A polishing carrier presses harder on the outer zone of a germanium wafer, which ends 20 mm from the rim. The wafer's stiffness smooths this pressure step over a bending length $\ell$. For a wafer without a rim, the contact pressure has a simple closed formula. How close to a real edge can you use it, if an error of 1 % of the step is acceptable?

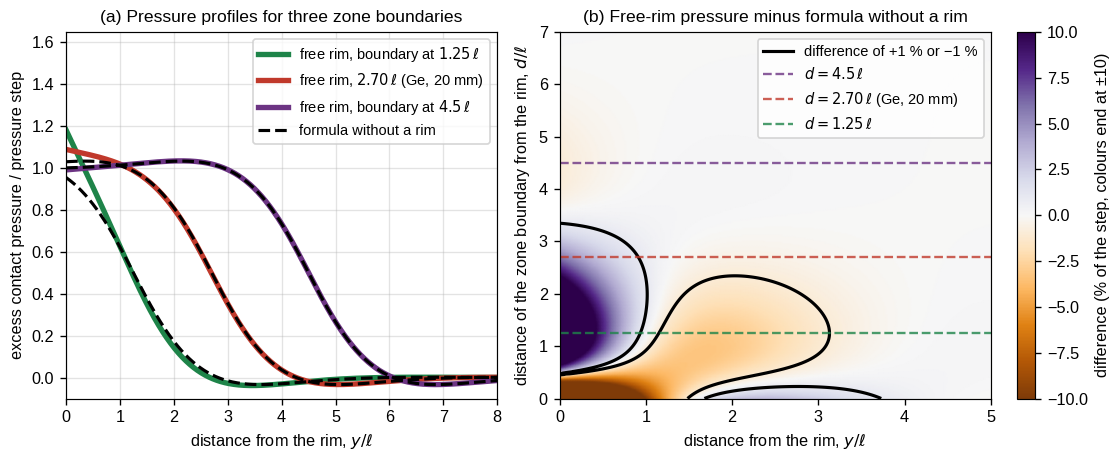

The red label in (b) sets the scale: $\ell = 20\ \text{mm}/2.70 = 7.4\ \text{mm}$.

Follow the red dashed line inward from the left axis. It leaves the black contour at $y/\ell = 0.90 \pm 0.05$, so the formula fails only in a rim strip of width

$$y = (0.90 \pm 0.05)\times 7.4\ \text{mm} = 6.7 \pm 0.4\ \text{mm}.$$

The pressure step itself, 20 mm in, is safe. The rim's correction fades as $e^{-(d+y)/\ell}$, apart from an oscillating factor: bending decays on its way from the boundary to the rim, and again on its way back.

To remove the strip altogether, move the boundary inward to the height where the upper end of the contour meets the left axis. Times $\ell$, that is $d \approx 25\ \text{mm}$, again within 0.4 mm.

Both limits belong to a pad of independent springs; a real pad concentrates extra pressure at the edge.